\section*{Margin comments on the second-law bound on effective charge}

\paragraph{At ``the bound''.}
Take Cu atoms as independent, dilute interstitials of uniform concentration $c$ and diffusivity $D$ in a fixed, isothermal Pb lattice, with no magnetic field and with fluxes linear in the forces. With $e>0$, the claim is
\begin{equation}
\frac{(eZ^*)^2cD}{kT}\le\sigma ,
\end{equation}
where $\sigma$ is the conductivity at zero chemical force. All vectors lie along $x$.

\paragraph{At ``the field'': which field, and which force?}
Let the mobile ion carry charge $ze$, so that the neutral atom has chemical potential $\mu_a=\tilde\mu_i+z\tilde\mu_e$, where tildes mark electrochemical potentials. The charge current is $j=e(zJ_a-J_e)$. With $s$ the entropy production per volume,
\begin{equation}
Ts=-J_a\nabla\tilde\mu_i-J_e\nabla\tilde\mu_e
=J_aX+jE,\qquad X=-\nabla\mu_a,\quad E=\frac{\nabla\tilde\mu_e}{e}.
\end{equation}
The ionic charge $z$ has dropped out. Thus $X$ is the chemical force on a neutral atom, and $E$ is the gradient of electron electrochemical potential divided by $e$.

\paragraph{At ``non-negative'': where does the square come from?}
For dilute atoms $\nabla\mu_a=kT\,\nabla c/c$, so Fick's law fixes $L_{aa}=cD/kT$. Define $Z^*$ by the force $eZ^*E$ at $X=0$. Onsager reciprocity then gives the second flux its cross term:
\begin{equation}
J_a=L_{aa}(X+eZ^*E),\qquad j=L_{aa}eZ^*X+\sigma E .
\end{equation}
Completing the square,
\begin{equation}
Ts=L_{aa}(X+eZ^*E)^2+\left[\sigma-(eZ^*)^2L_{aa}\right]E^2 .
\end{equation}
The choice $X=-eZ^*E$ removes the first term, so $s\ge0$ requires a non-negative bracket. That is the bound. The same choice stops the atoms, and the bracket is then the conductivity $j/E$ at $J_a=0$. With
\begin{equation}
r=\frac{(eZ^*)^2cD}{kT\sigma},
\end{equation}
the bound reads $r\le1$, and $r$ is the fraction of $\sigma$ lost when a chemical force holds the atoms still.

What goes wrong if $r$ exceeds 1? The plot shows $Ts/(\sigma E^2)$ against $X/(eZ^*E)$ for $r=1/2$, 1 and 3/2, with $\sigma$ and the non-zero $E$ and $Z^*$ held fixed. Every curve is lowest at $X=-eZ^*E$, where its height is $1-r$: the curve for $r=1$ just touches zero, while that for $r=3/2$ dips below it, which the second law forbids.

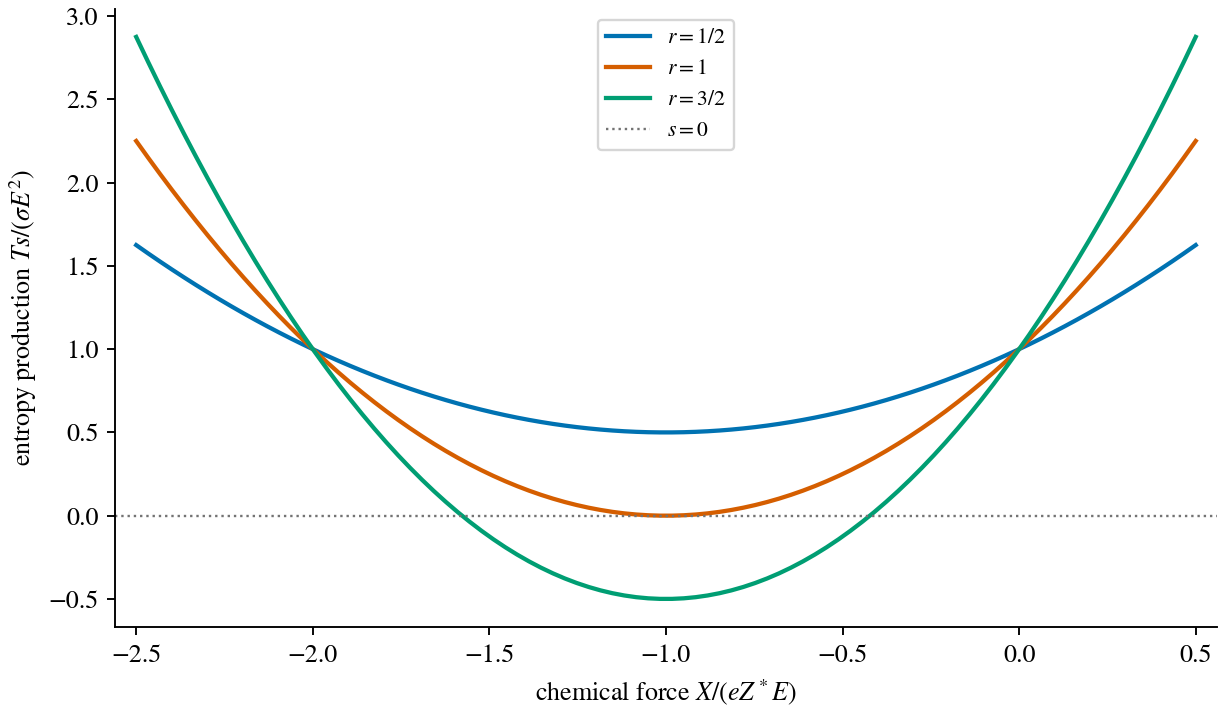

\paragraph{At ``given $Z^*$ and $D$'': how would one obtain them?}
In a wire section whose total Cu concentration stays uniform, a narrow band of Cu is isotopically labelled. Labelled and unlabelled atoms are taken to move alike. A steady current flows for $t=7200$ s at $T=550$ K, both taken as free of error. The data below are made for this exercise and rounded; their errors are standard errors, taken as independent.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Error\\ \hline
Initial variance $w_0$ (mm$^2$) & $0.31$ & $0.03$\\
Final variance $w_1$ (mm$^2$) & $7.42$ & $0.12$\\
Centroid shift $\ell$ (mm) & $-0.94$ & $0.04$\\
Field $E$ (V/m) & $8.4$ & $0.1$\\
Current density $j$ (A/mm$^2$) & $20.0$ & $0.2$\\
Total Cu concentration $c$ (cm$^{-3}$) & $2.0 \times 10^{17}$ & $0.1 \times 10^{17}$
\end{tabular}
\end{center}

Find $D$, $Z^*$, $\sigma$ and $r$.

\paragraph{At ``drift and spreading'': the inversion.}
The labelled density $n$ obeys
\begin{equation}
\partial_t n=D\,\partial_x^2n-v\,\partial_xn,\qquad v=\frac{DeZ^*E}{kT}.
\end{equation}
Multiply by $x$ and by $(x-\langle x\rangle)^2$ and integrate by parts, with $n$ vanishing rapidly far from the band. The centroid moves at $v$ and the variance grows at $2D$, whatever the initial shape of the band. With $w=w_1-w_0$,
\begin{equation}
D=\frac{w}{2t},\qquad Z^*=\frac{2kT\ell}{eEw},\qquad \sigma=\frac jE .
\end{equation}
The last relation holds because uniform $c$ makes $X=0$. Substitution gives
\begin{equation}
r=\frac{2kTc\,\ell^2}{jEtw}.
\end{equation}

\paragraph{At ``errors'': why not combine those of $Z^*$ and $D$?}
Both contain $w$, with opposite exponents, and both $Z^*$ and $\sigma$ contain $E$. Their errors are therefore correlated. Propagate from the raw data instead. Write $\epsilon_y=u_y/|y|$ for the relative error of $y$, with $u_w^2=u_{w_0}^2+u_{w_1}^2$. To first order,
\begin{equation}
\epsilon_D=\epsilon_w,\qquad
\epsilon_{Z^*}^2=\epsilon_\ell^2+\epsilon_E^2+\epsilon_w^2,\qquad
\epsilon_\sigma^2=\epsilon_j^2+\epsilon_E^2,
\end{equation}
\begin{equation}
\epsilon_r^2=4\epsilon_\ell^2+\epsilon_w^2+\epsilon_E^2+\epsilon_j^2+\epsilon_c^2 .
\end{equation}
Treating $Z^*$, $D$ and $\sigma$ as independent would add $4\epsilon_w^2+4\epsilon_E^2$ to the last line. Here that would raise $\epsilon_r$ from $10.1$\,\% to $11.0$\,\%.

\paragraph{Answer.}
\begin{center}
\begin{tabular}{lll}
Parameter & Value & Error\\ \hline
$D$ ($\mu$m$^2$/s) & $494$ & $8.6$\\
$Z^*$ & $-1.49$ & $0.071$\\
$\sigma$ (A\,V$^{-1}$\,mm$^{-1}$) & $2380$ & $37$\\
$r$ & $3.12 \times 10^{-10}$ & $3.2 \times 10^{-11}$
\end{tabular}
\end{center}

The negative $Z^*$ means drift against $E$. The inferred $r$ satisfies the bound. At the inferred $D$ and $\sigma$ and the given $c$, the second law permits $|Z^*|$ up to
\begin{equation}
Z_{\max}=\frac1e\sqrt{\frac{\sigma kT}{cD}}=\frac{|Z^*|}{\sqrt r},
\end{equation}
which is $8.45 \times 10^{4}$. The bound therefore limits $|Z^*|$ without fixing its value or sign; the centroid shift supplies both. The shift also contributes $70$\,\% of the variance of $r$, so remeasuring $\ell$ more precisely reduces $\epsilon_r$ most among the five inputs $\ell,w,E,j,c$ if each error in turn is halved.